## Shell oscillations of the binding energy

**Student:** The Thomas-Fermi energy is a smooth function of $Z$. Where could an oscillation come from?

**Lecturer:** From the integers $l$ and $n_r$. I use atomic units: energies in hartree, lengths in bohr. The premises are a nonrelativistic neutral atom, semiclassical levels, and large $Z$. The potential is

$$V(r)=-\frac{Z}{r}\,\varphi(x),\qquad r=aZ^{-1/3}x,\qquad a=\tfrac12\left(\tfrac{3\pi}{4}\right)^{2/3},$$

with $\varphi''=\varphi^{3/2}/\sqrt{x}$, $\varphi(0)=1$, $\varphi(\infty)=0$. The chemical potential $\mu$ is zero, and the local Fermi momentum is $p_F=\sqrt{-2V}$.

**Student:** If the density oscillates, the potential must change too. You are holding it fixed.

**Lecturer:** To first order I may. Write the energy as

$$E=\sum_{\varepsilon<\mu}(\varepsilon-\mu)+\mu N-\frac1{8\pi}\int\left[\nabla\left(V+\frac Zr\right)\right]^2d^3r .$$

The last term removes the double counting of the electron repulsion. Varying $V$ gives Poisson's equation, and varying $\mu$ fixes the electron number, so $E$ is stationary in both. If the level sum acquires a small extra piece, the stationary value changes to first order by that piece evaluated at the old $V$ and $\mu$. That piece is what I call the oscillating energy.

### The level sum

**Student:** Then write the levels down.

**Lecturer:** Let $\lambda=l+\frac12$ and $\nu=n_r+\frac12$. With $y=\ln r$ and $G(y)=r^2p_F^2$, the semiclassical condition, with $l(l+1)$ replaced by $\lambda^2$, is

$$\nu=\frac1\pi\int dy\,\sqrt{2\varepsilon r^2+G(y)-\lambda^2}. \tag{1}$$

The integral runs between the turning points. Each level holds $2(2l+1)=4\lambda$ electrons, so the level sum is $4\sum\lambda\,\varepsilon(\lambda,\nu)$ over levels with $\varepsilon<0$.

For half-integers Poisson's formula reads

$$\sum_{n\ge0}f(n+\tfrac12)=\sum_{k=-\infty}^{\infty}(-1)^k\int_0^\infty f(\lambda)\,e^{2\pi ik\lambda}\,d\lambda .$$

The factor $(-1)^k$ comes from the shift by one half. Applied twice, it gives

$$E_1=4\sum_{k,j}(-1)^{k+j}\int_0^{\lambda_0}\!d\lambda\,\lambda\int_0^{\nu_0(\lambda)}\!d\nu\;\varepsilon(\lambda,\nu)\,e^{2\pi i(k\lambda+j\nu)} . \tag{2}$$

Here $\nu_0(\lambda)$ is the value of (1) at $\varepsilon=0$. The region closes at $\lambda_0=\max(r\,p_F)$, where no zero-energy motion is left except a circle.

**Student:** How does all this scale with $Z$?

**Lecturer:** Since $G=2aZ^{2/3}x\varphi(x)$, equation (1) keeps its form when $\lambda$ and $\nu$ are measured in $Z^{1/3}$, $r$ in $Z^{-1/3}$, and $\varepsilon$ in $Z^{4/3}$. The term $k=j=0$ is therefore proportional to $Z^{1/3}\cdot Z^{1/3}\cdot Z^{1/3}\cdot Z^{4/3}=Z^{7/3}$. The other terms contain phases that grow as $Z^{1/3}$. By the principle of stationary phase, they come from corners of the region and from stationary points on its boundary. The phase is linear, so there are none in the interior.

### The circular corner

**Student:** Which corner carries the phase $2\pi k\lambda_0$?

**Lecturer:** The corner $\lambda=\lambda_0$, $\nu=0$. Let $y_0=\ln r_0$ be the place where $G$ has its maximum $\lambda_0^2$, and set $c=\sqrt{-G''(y_0)/2}$. Near the corner, the square root in (1) becomes $\sqrt{h-c^2(y-y_0)^2}$, with

$$h=2\varepsilon r_0^2+2\lambda_0(\lambda_0-\lambda).$$

The area under this half-ellipse is $\pi h/(2c)$, so $\nu=h/(2c)$. Solving for the energy gives

$$\varepsilon=\omega\nu-\Omega q,\qquad q=\lambda_0-\lambda,\qquad \Omega=\frac{\lambda_0}{r_0^2},\qquad \omega=\frac{c}{r_0^2}. \tag{3}$$

$\Omega$ is the angular frequency of the circular orbit, and $\omega$ is the frequency of small radial oscillations about it. Their ratio is $s=\Omega/\omega=\lambda_0/c$, and the boundary near the corner is $\nu_0=sq$. By the scaling, the next terms of the expansion are smaller by $Z^{-1/3}$ at fixed $q$ and $\nu$.

**Student:** Can you get $s$ without differentiating a numerical potential twice?

**Lecturer:** Yes. At the maximum of $x\varphi$ we have $x_0\varphi'=-\varphi$. Then

$$\left(x\frac{d}{dx}\right)^2(x\varphi)=x_0^2(2\varphi'+x_0\varphi'')=-x_0\varphi_0\left(2-x_0^{3/2}\varphi_0^{1/2}\right),$$

where the differential equation supplied $\varphi''$. Hence

$$s=\left(1-\tfrac12x_0^{3/2}\varphi_0^{1/2}\right)^{-1/2}. \tag{4}$$

**Student:** Now the corner integral. An infinite wedge with an oscillating integrand does not converge.

**Lecturer:** We want the contribution of the corner itself, so I give the exponentials a small damping and remove it at the end. Put $A=2\pi ik$ and $B=2\pi ij$, with $k\ne0$. On the wedge, write $q=\nu/s+p$ with $p>0$. Then $\varepsilon=-\Omega p$, and the integral factorises:

$$\int_0^\infty\!dq\,e^{-Aq}\int_0^{sq}\!d\nu\,(\omega\nu-\Omega q)e^{B\nu}
=-\Omega\int_0^\infty\!p\,e^{-Ap}dp\int_0^\infty\!e^{-(A/s-B)\nu}d\nu
=-\frac{\Omega}{A^2(A/s-B)} .$$

Next comes the sum over $j$. The partial-fraction series

$$\sum_{j=-\infty}^{\infty}\frac{(-1)^j}{z-j}=\frac{\pi}{\sin\pi z},$$

taken symmetrically with $z=k/s$, gives

$$\sum_j\frac{(-1)^j}{A/s-B}=\frac1{2i\sin(\pi k/s)} .$$

At leading order, the slowly varying factor $\lambda$ in (2) becomes $\lambda_0$. The terms of index $k$ therefore add up to

$$4\lambda_0(-1)^k e^{2\pi ik\lambda_0}\,\frac{\Omega}{4\pi^2k^2}\,\frac{1}{2i\sin(\pi k/s)} .$$

Adding $k$ and $-k$ gives the harmonic

$$E_k=\frac{\lambda_0\Omega}{\pi^2}\,\frac{(-1)^k\sin(2\pi k\lambda_0)}{k^2\sin(\pi k/s)},\qquad k=1,2,\dots \tag{5}$$

for fixed $k$ with $k/s$ not an integer, as $Z\to\infty$.

**Student:** And the power of $Z$?

**Lecturer:** $\lambda_0$ is proportional to $Z^{1/3}$ and $\Omega$ to $Z$, so the amplitude is proportional to $Z^{4/3}$. Explicitly,

$$\lambda_0=\sqrt{2a\,x_0\varphi_0}\;Z^{1/3},\qquad \lambda_0\Omega=\frac{\lambda_0^2}{r_0^2}=\frac{2\varphi_0}{a\,x_0}\,Z^{4/3}.$$

The phase repeats whenever $\lambda_0$ grows by one.

### Is this the largest oscillation?

**Student:** You skipped the stationary points on the boundary. Could they beat the corner?

**Lecturer:** In the power of $Z$, yes. On the curve $\nu=\nu_0(\lambda)$ the phase is $2\pi[k\lambda+j\nu_0(\lambda)]$. It is stationary where $-\nu_0'(\lambda)=k/j$. That is a zero-energy orbit that closes after $j$ radial periods and $k$ turns.

**Student:** Do such orbits exist in this potential?

**Lecturer:** Differentiating (1) at $\varepsilon=0$ gives

$$-\nu_0'(\lambda)=\frac1\pi\int\frac{\lambda\,dy}{\sqrt{G(y)-\lambda^2}} .$$

For $\lambda\to0$ the integral comes from the two turning points. Where $G\propto e^{\pm my}$, the substitution $w=G/\lambda^2$ gives

$$\frac1m\int_1^\infty\frac{dw}{w\sqrt{w-1}}=\frac{\pi}{m}.$$

Near the nucleus $G=2Zr$, so $m=1$. Far out $\varphi\to144/x^3$, so $G\propto r^{-2}$ and $m=2$. Together they give $-\nu_0'\to\frac32$. At the circular end $-\nu_0'=s$, which is 1.938. The ratio $k/j=5/3$ lies between these limits, so by continuity there is an orbit with five turns in three radial periods.

**Student:** How large is its contribution?

**Lecturer:** At the upper limit of the $\nu$ integral in (2) $\varepsilon$ vanishes, so two integrations by parts leave $\omega(\lambda)e^{2\pi ij\nu_0}/(4\pi^2j^2)$, where now $\omega(\lambda)=\partial\varepsilon/\partial\nu$ at $\varepsilon=0$. At a stationary point $\lambda_*$ with $\nu_0''\neq0$, the $\lambda$ integral supplies the factor $(j|\nu_0''|)^{-1/2}$. For $j>0$, the pair $(k,j)$ and $(-k,-j)$ has the amplitude

$$\frac{2\lambda_*\,\omega(\lambda_*)}{\pi^2j^{5/2}\,|\nu_0''(\lambda_*)|^{1/2}} .$$

Here $\lambda_*\omega\propto Z^{4/3}$ and $\nu_0''\propto Z^{-1/3}$, so the amplitude grows as $Z^{3/2}$.

**Student:** So the near-circular orbits do not give the leading power.

**Lecturer:** Right. They give the $Z^{4/3}$ part (5), whose phase is set by $\lambda_0$. The resonant non-circular orbits give $Z^{3/2}$ terms with phases $2\pi[k\lambda_*+j\nu_0(\lambda_*)]$.

### The numbers in the potential

**Student:** Equation (5) still needs $x_0$ and $\varphi_0$.

**Lecturer:** I turn the second-order equation into a first-order one. Define $t$ and $u$ by

$$t^6=\frac{x^3\varphi}{144},\qquad \frac{x\varphi'}{\varphi}=-3t^2u .$$

Taking the logarithmic derivative of $t^6$ gives

$$\frac{d\ln x}{dt}=\frac{2}{t(1-t^2u)} .$$

The second definition then yields

$$\frac{d\ln\varphi}{dt}=-\frac{6tu}{1-t^2u} .$$

The definitions also imply $\varphi'\propto-u\,\varphi^{4/3}$ and $x^{3/2}\varphi^{1/2}=12t^3$. Therefore

$$\frac{d\ln u}{d\ln x}=\frac{x\varphi''}{\varphi'}-\frac43\,\frac{x\varphi'}{\varphi}=-\frac{4t}{u}+4t^2u,\qquad
\frac{du}{dt}=\frac{8(tu^2-1)}{1-t^2u}.$$

**Student:** Where do you start the solution?

**Lecturer:** At $x=\infty$. The tail $144/x^3$ means $t=1$ and $u=1$. I insert $u=1+a_1(1-t)+a_2(1-t)^2+\dots$ The first order gives $a_1^2-18a_1+8=0$. Since $x$ must increase with $t$, we need $1-t^2u>0$ just below $t=1$, hence $a_1<2$ and $a_1=9-\sqrt{73}$. Each later coefficient follows from a linear equation, and I keep terms through order 20. Starting from $\varphi=1$ at $t=0$, one integration gives $\varphi$.

The maximum of $x\varphi$ is where $x\varphi'/\varphi=-1$, that is, $t^2u=\frac13$. There $x_0=$ 2.10 and $\varphi_0=$ 0.231, so

- $\lambda_0/Z^{1/3}=$ 0.928;
- the period of the edge part in $Z^{1/3}$ is 1.078;
- the amplitude of the first harmonic, divided by $Z^{4/3}$, is 0.0252 hartree.

### Bismuth: $Z^{4/3}$ against $Z^{5/3}$

**Student:** What do I compare it with?

**Lecturer:** With the smooth $Z^{5/3}$ term. For neutral nonrelativistic atoms with a fixed point nucleus, Schwinger's formula, proved by Fefferman and Seco, makes this term $\frac{11}{9}$ of the Dirac exchange energy of the Thomas-Fermi density. With $n=p_F^3/(3\pi^2)$, that exchange energy is

$$-\frac34\left(\frac3\pi\right)^{1/3}\!\int n^{4/3}d^3r=-\frac1{4\pi^3}\int p_F^4\,d^3r=-\frac{4a}{\pi^2}Z^{5/3}\int_0^\infty\varphi^2dx .$$

The smooth term is therefore

$$E_{5/3}=-\frac{44a}{9\pi^2}\,Z^{5/3}\int_0^\infty\varphi^2\,dx .$$

The solution above gives 0.62 for the integral and 0.270 hartree for the magnitude of the coefficient.

**Student:** Before you put in $Z=$ 83: is that large enough for a corner expansion?

**Lecturer:** Let us test it harmonic by harmonic. Along the boundary $\nu=sq$ the phase changes at the rate $2\pi|k-js|$, so the corner reaches a distance $q\sim1/(2\pi|k-js|)$. This must be small compared with $\lambda_0$, which is 4.05 for bismuth. For $k=1$ the longest reach belongs to $j=1$ and is 0.170, less than a twentieth of $\lambda_0$. For $k=2$, $j=1$ it is 2.55, more than half of $\lambda_0$, because $s$ is close to 2. So I evaluate the first harmonic and quote no value for the second.

| Bismuth, nonrelativistic model | Energy (hartree) |
|---|---:|
| Amplitude of the first edge harmonic, order $Z^{4/3}$ | 9.12 |
| That harmonic at the phase of bismuth, $E_1$ from (5) with $k=1$ | −2.7 |
| Magnitude of the smooth term, order $Z^{5/3}$ | 426 |

**Student:** So the amplitude of the first harmonic is 2.1 percent of the smooth term.

**Lecturer:** Yes, and the ratio of these two falls as $Z^{-1/3}$. The comparison covers the first near-circular harmonic. The second harmonic and the resonant $Z^{3/2}$ terms are separate contributions to the oscillating energy.

The first edge harmonic $E_1$, from (5) with $k=1$, is plotted against $Z$ for neutral atoms in the nonrelativistic model, between the limits set by its amplitude. The swings grow as $Z^{4/3}$ and become wider in $Z$, because their period is constant in $Z^{1/3}$. Bismuth lies just past a zero of the oscillation, so its value of −2.7 hartree is well inside the limits.

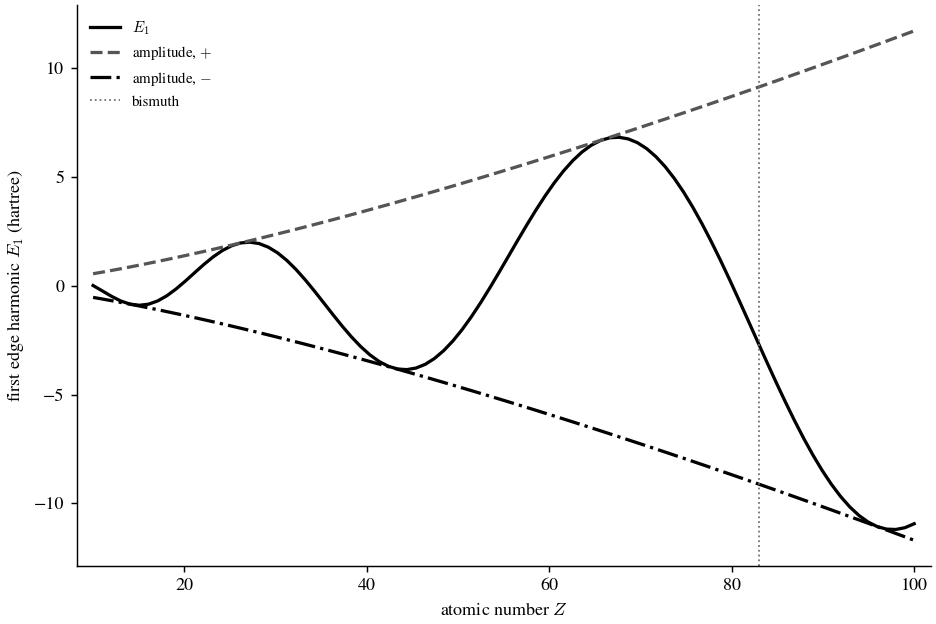

